\textbf{Lecturer.} Take a model luminescent defect in an oxide film, with a ground state $g$ and an excited state $e$. How do its absorption and fluorescence bands respond to a higher temperature, a stronger coupling to the lattice, heavier atoms, or a softer excited state? We make one change at a time, predict its sign and size, and then calculate.

\textbf{Student.} I cannot predict anything until you say what is coupled to what.

\textbf{Lecturer.} Let the lattice be a set of harmonic modes with the same frequencies in both states, and let the excitation displace mode $j$ by a real, dimensionless amount $d_j$:
\begin{equation}
H_g=\sum_j\hbar\omega_j b_j^\dagger b_j,\qquad H_e=H_g+\hbar\omega_{eg}+\delta U,\qquad \delta U=\sum_j\hbar\omega_j d_j\,(b_j+b_j^\dagger).
\end{equation}
Write $\langle\cdots\rangle_g$ and $\langle\cdots\rangle_e$ for thermal averages with $H_g$ and $H_e$. Since $\langle\delta U\rangle_g=0$, the mean vertical gap is $\hbar\omega_{eg}$. Assume identical defects, a transition dipole independent of the nuclear positions, no lifetime broadening, and thermal equilibrium of the lattice before each transition. The golden rule then gives the absorption line shape, normalized to unit area,
\begin{equation}
A(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i\omega t}\left\langle e^{iH_gt/\hbar}e^{-iH_et/\hbar}\right\rangle_g dt .
\end{equation}
The fluorescence line shape $F(\omega)$ is the same expression with $\langle\cdots\rangle_e$. At constant refractive index the cross section is proportional to $\omega A$ and the photon emission spectrum to $\omega^3F$; our statements concern $A$ and $F$.

In the interaction picture, the average in $A$ is $e^{-i\omega_{eg}t}$ times the averaged time-ordered exponential of $-(i/\hbar)\int_0^t\delta U(s)\,ds$. Its cumulant expansion to second order is $e^{-g(t)}$, with
\begin{equation}
g(t)=\int_0^t(t-s)\,C(s)\,ds,\qquad C(t)=\frac{\langle\delta U(t)\,\delta U(0)\rangle_g}{\hbar^2}.
\end{equation}

\textbf{Student.} Second order sounds like weak coupling, and you intend to strengthen the coupling.

\textbf{Lecturer.} Here $\delta U$ is linear in the operators of a thermal harmonic lattice. By Wick's theorem it is a Gaussian process: every time-ordered cumulant beyond the second vanishes, whatever the size of $d_j$. Define the spectral density $J(\omega)=\sum_j\omega_j^2d_j^2\,\delta(\omega-\omega_j)$ and put $z=\hbar\omega/2k_BT$. Then
\begin{equation}
C(t)=\int_0^\infty J(\omega)\,[\coth z\,\cos\omega t-i\sin\omega t]\,d\omega ,
\end{equation}
\begin{equation}
g(t)=\int_0^\infty\frac{J(\omega)}{\omega^2}\,\bigl[\coth z\,(1-\cos\omega t)+i(\sin\omega t-\omega t)\bigr]\,d\omega .
\label{eq:g}
\end{equation}

\textbf{Student.} That is a ground-state average. Why should it describe emission from the relaxed excited state?

\textbf{Lecturer.} Complete the square with $b_j'=b_j+d_j$. This makes $H_e$ harmonic in the $b_j'$, with its minimum $\hbar\omega_0$ above that of $H_g$, where
\begin{equation}
\omega_0=\omega_{eg}-\lambda,\qquad \lambda=\sum_j\omega_jd_j^2=\int_0^\infty\frac{J(\omega)}{\omega}\,d\omega .
\end{equation}
Call $\Lambda=\hbar\lambda$ the reorganization energy. Now $H_g=H_e-\hbar(\omega_{eg}-2\lambda)-\delta U'$, where $\delta U'$ is $\delta U$ written with primed operators and has the same correlation function in state $e$ as $\delta U$ has in state $g$. The same expansion gives $\langle e^{iH_et/\hbar}e^{-iH_gt/\hbar}\rangle_e=e^{i(\omega_{eg}-2\lambda)t-g(t)}$, and $F$ contains the complex conjugate of this. Hence
\begin{equation}
\begin{aligned}
A(\omega)&=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i(\omega-\omega_{eg})t-g(t)}\,dt,\\
F(\omega)&=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i(\omega-\omega_{eg}+2\lambda)t-g^*(t)}\,dt .
\end{aligned}
\label{eq:AF}
\end{equation}
Put $\omega=\omega_0+x$ in the first and $\omega=\omega_0-x$ in the second. The integrands are complex conjugates, so the bands are mirror images:
\begin{equation}
F(\omega_0-x)=A(\omega_0+x).
\label{eq:mirror}
\end{equation}

\textbf{Student.} And a Gaussian process gives two Gaussian bands.

\textbf{Lecturer.} That does not follow. The cumulants $\kappa_n$ of the absorption band are defined by $-i\omega_{eg}t-g(t)=\sum_n\kappa_n(-it)^n/n!$. Expanding Eq.~\eqref{eq:g} gives
\begin{equation}
\kappa_1=\omega_{eg},\qquad \kappa_2=\int_0^\infty J\coth z\,d\omega,\qquad \kappa_3=\int_0^\infty J\,\omega\,d\omega .
\label{eq:cum}
\end{equation}
Since $\kappa_3>0$, absorption is skewed toward high frequency, and fluorescence toward low. We follow three quantities: the Stokes shift between the centroids, $\Delta=2\Lambda$; the common root-mean-square width, $\sigma=\hbar\sqrt{\kappa_2}$; and the energy separation $P$ of the two maxima.

\textbf{Student.} To get sizes I need a definite lattice.

\textbf{Lecturer.} Assume $J=\eta\,\omega\,e^{-\omega/\omega_c}$, so that $\eta=\lambda/\omega_c$. Write $E_c=\hbar\omega_c$, $\theta=k_BT/E_c$ and $\tau=\omega_ct$. Insert $\coth z=1+2\sum_{n\ge1}e^{-2nz}$, integrate term by term, and use the product formula for the gamma function:
\begin{equation}
g=\eta\left[\ln(1+i\tau)-i\tau+2\ln\left|\frac{\Gamma(1+\theta)}{\Gamma(1+\theta+i\theta\tau)}\right|\right],
\end{equation}
\begin{equation}
\sigma^2=\Lambda E_c\,[1+2\theta^2\psi'(1+\theta)],\qquad \hbar^3\kappa_3=2\Lambda E_c^2 ,
\label{eq:width}
\end{equation}
where $\psi'(1+\theta)=\sum_{n\ge1}(n+\theta)^{-2}$. With $y=(\omega-\omega_0)/\omega_c$, the absorption maximum lies where $dA/d\omega=0$, and the mirror relation supplies the other maximum:
\begin{equation}
\int_0^\infty\tau\,e^{-\mathrm{Re}\,g}\sin(y\tau-\eta\arctan\tau)\,d\tau=0,\qquad P=2E_c\,y .
\label{eq:peak}
\end{equation}

\textbf{Student.} Those are for calculating. What do I reason with?

\textbf{Lecturer.} With two estimates. The expansion $\coth z=1/z+\sum_{n\ge1}2z/(z^2+n^2\pi^2)$ shows that $1/z<\coth z<1/z+z/3$. Therefore
\begin{equation}
2\Lambda k_BT<\sigma^2<\sigma_+^2\equiv2\Lambda k_BT+\frac{\Lambda E_c^2}{3k_BT}.
\label{eq:bounds}
\end{equation}
Use $\sigma_+$ as the estimate of the width: a classical term plus a quantum correction. Next, to first order in the skewness $\gamma=\kappa_3/\kappa_2^{3/2}$, the band is proportional to $e^{-u^2/2}[1+\gamma(u^3-3u)/6]$, with $u=(\omega-\omega_{eg})/\sqrt{\kappa_2}$. Its maximum is at $u=-\gamma/2$. Each peak thus sits about $\kappa_3/2\kappa_2$ from its centroid, toward $\omega_0$, and we estimate
\begin{equation}
P_{\rm est}=2\Lambda-\frac{2\Lambda E_c^2}{\sigma_+^2}.
\label{eq:pest}
\end{equation}

For the reference case take $T=300$ K and the assumed parameters $\hbar\omega_0=2.4$ eV, $\Lambda=120$ meV and $E_c=30$ meV; all results belong to this model. The centroids lie at 2.52 eV and 2.28 eV. Equations~\eqref{eq:width} and \eqref{eq:peak} give $\sigma=85.9$ meV and $P=213.4$ meV. Now double the temperature.

\medskip
\textbf{Student.} The fluctuations double in variance, so the width grows by $\sqrt2$. A hotter lattice also moves farther, so the Stokes shift grows.

\textbf{Lecturer.} Temperature enters Eq.~\eqref{eq:g} through the real part of $g$, whereas $\lambda$ and $\kappa_3$ come from the imaginary part. The centroids therefore stay put. Each mode's contribution to the variance is multiplied by $\coth(z/2)/\coth z=1+1/\cosh z$, which lies between 1 and 2. The width grows, but by less than $\sqrt2$; the estimate $\sigma_+$ predicts a factor of 1.31.

\textbf{Student.} So the peaks stay put as well?

\textbf{Lecturer.} They move apart. A larger variance at fixed $\kappa_3$ brings each peak closer to its centroid, and Eq.~\eqref{eq:pest} predicts that $P$ rises by 12.0 meV. The calculation at 600 K gives a width factor of 1.33 and a rise in $P$ of 11.3 meV. A shift read from the maxima thus changes with temperature although $\Lambda$ is constant.

\medskip
Return to the reference case and multiply every $d_j$ by 1.2, holding $\omega_0$ fixed.

\textbf{Student.} Shift and width come from the same coupling, so both should grow by that factor.

\textbf{Lecturer.} The width does, because $\delta U$ is linear in $d_j$. The relaxation energy is a force times a displacement, and both grow, so $\Lambda$ is multiplied by 1.44. The absorption centroid rises by 52.8 meV and the fluorescence centroid falls by the same amount. Both $\kappa_2$ and $\kappa_3$ are proportional to $J$, so their ratio is unchanged. I predict that $P$ rises as much as $\Delta$ does, by 105.6 meV. The calculation gives 104.8 meV, and a width of 103.0 meV. The ratio $\Delta/\sigma$ grows by the factor 1.2: the bands are broader and yet farther apart in units of their width.

\medskip
Return again, and double all the atomic masses at fixed force constants and fixed equilibrium positions in both states.

\textbf{Student.} The potential surfaces are unchanged, so $\Lambda$ and $\omega_0$ are too. But every frequency falls by $\sqrt2$, so each $d_j^2$ rises by $\sqrt2$. More quanta are created, and the band must broaden.

\textbf{Lecturer.} There are more quanta, but each is smaller. Mode $j$ holds the fixed share $\Lambda_j=\hbar\omega_jd_j^2$ of the reorganization energy and contributes $2\Lambda_jk_BT\,z_j\coth z_j$ to $\sigma^2$. The expansion of $\coth z$ shows that $z\coth z$ increases with $z$. Lowering the frequencies therefore narrows the band, though not below the classical width $\sqrt{2\Lambda k_BT}=78.8$ meV.

For the size, $E_c^2$ is halved. That halves the quantum term in Eq.~\eqref{eq:bounds}, and I predict a narrowing of 4.7 percent. It also halves $\kappa_3$, so $P$ should rise by 12.8 meV at fixed $\Delta$. The calculation gives 3.7 percent and 11.8 meV.

\textbf{Student.} Then the classical term hides much of the mass effect, and cooling should expose it.

\textbf{Lecturer.} Yes. As $T\to0$, Eq.~\eqref{eq:width} becomes $\sigma^2=\Lambda E_c$, so doubling the masses multiplies the width by $2^{-1/4}$, a narrowing of 16 percent. Here are the three changes beside the reference case, with all entries in meV.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $\Delta$ & $\sigma_+$ & $\sigma$ & $P_{\rm est}$ & $P$\\
\hline
Reference & 240.0 & 87.2 & 85.9 & 211.6 & 213.4\\
Temperature doubled & 240.0 & 114.5 & 114.3 & 223.5 & 224.6\\
Coupling times 1.2 & 345.6 & 104.6 & 103.0 & 317.2 & 318.2\\
Masses doubled & 240.0 & 83.1 & 82.7 & 224.3 & 225.1\\
\hline
\end{tabular}
\end{center}

In each row both estimates lie within 2 percent of the calculated values. Heating and heavier atoms both separate the peaks at fixed centroids, but they change the width in opposite directions.

How does the mass effect emerge as we cool? The plot shows $\sigma$ against temperature at fixed $\Lambda=120$ meV for the reference lattice ($E_c=30$ meV) and for doubled masses ($E_c=21.2$ meV), together with the classical width and the reference estimate $\sigma_+$. At high temperature both widths lie just above the classical curve, but on cooling they separate and level off toward $\sqrt{\Lambda E_c}$, which is 60.0 and 50.5 meV respectively, while $\sigma_+$ turns upward and ceases to be a useful estimate.

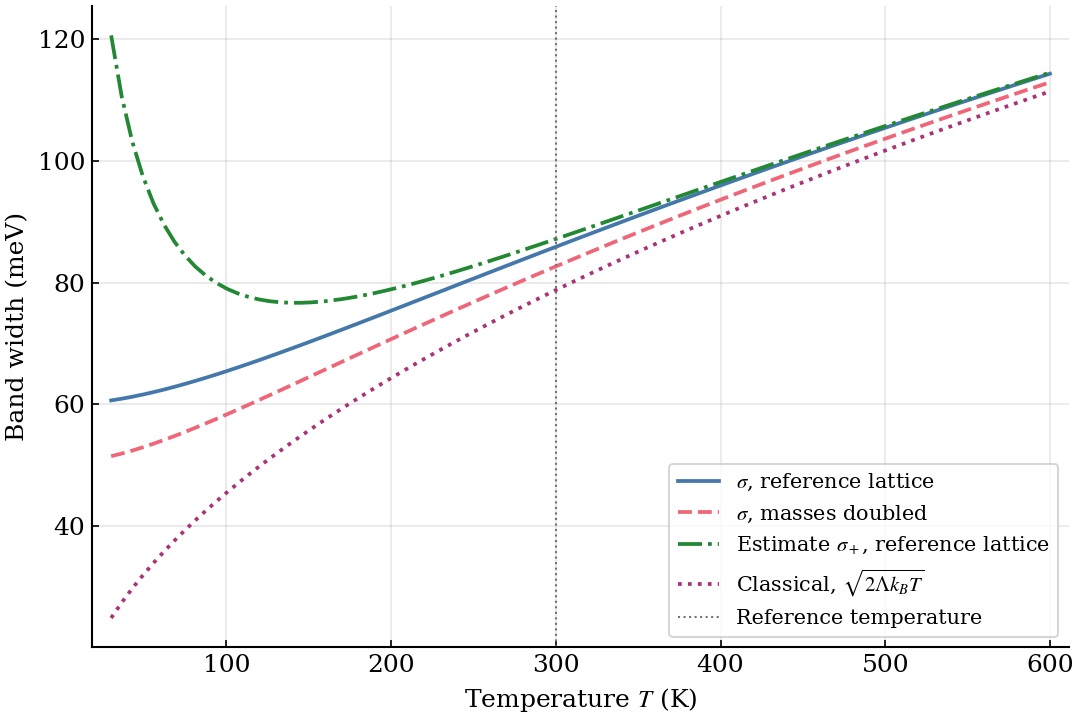

\medskip
\textbf{Student.} None of these changes disturbed the mirror symmetry. Can anything?

\textbf{Lecturer.} All three kept $\delta U$ linear in the coordinates. Give that up by softening the excited state. Replace the lattice by one classical coordinate $q$, frozen during the transition, so that each band is the thermal distribution of the gap $V_e-V_g$, with
\begin{equation}
V_g=\tfrac12Kq^2,\qquad V_e=\hbar\omega_0+\tfrac12rK(q-q_0)^2,\qquad \tfrac12Kq_0^2=\Lambda .
\end{equation}
At $r=1$ both widths are 78.8 meV. Lower $r$ to 0.8.

\textbf{Student.} A softer well allows larger excursions, so both bands broaden.

\textbf{Lecturer.} Estimate each width as the slope of the gap times the thermal spread of $q$. Absorption starts near $q=0$, where the spread is unchanged and the slope has magnitude $rKq_0$. It should narrow by the factor 0.8. Fluorescence starts near $q_0$, where the slope keeps the magnitude $Kq_0$ and the spread is $\sqrt{k_BT/rK}$. It should broaden by the factor $r^{-1/2}=1.12$. The two relaxation energies are $r\Lambda$ and $\Lambda$, so $\Delta$ should fall to about 216.0 meV.

To calculate, keep the quadratic term of the gap. For a Gaussian variable $\xi$ of zero mean and variance $v$, the quantity $a\xi+b\xi^2$ has mean $bv$ and variance $a^2v+2b^2v^2$. Here $b=(r-1)K/2$ in both states, which gives
\begin{equation}
\begin{aligned}
\sigma_A^2&=2r^2\Lambda k_BT+\tfrac12(r-1)^2(k_BT)^2,\\
\sigma_F^2&=\frac{2\Lambda k_BT}{r}+\frac{(r-1)^2}{2r^2}(k_BT)^2,\\
\Delta&=(1+r)\Lambda+\frac{(r-1)^2}{2r}\,k_BT .
\end{aligned}
\end{equation}
The absorption width is 63.1 meV, a factor of 0.801. The fluorescence width is 88.2 meV, a factor of 1.12. The Stokes shift is 216.6 meV, and it now depends on temperature.

\textbf{Student.} Could I not absorb all that into a different $g(t)$?

\textbf{Lecturer.} No. Equation~\eqref{eq:mirror} follows from Eq.~\eqref{eq:AF} for any $g(t)$, and mirror images have equal widths. These two bands differ in width by the factor 1.40, so no single $g(t)$ in Eq.~\eqref{eq:AF} describes both. The quadratic term has made the gap non-Gaussian, and that removes the premise on which the cumulant series ended at second order.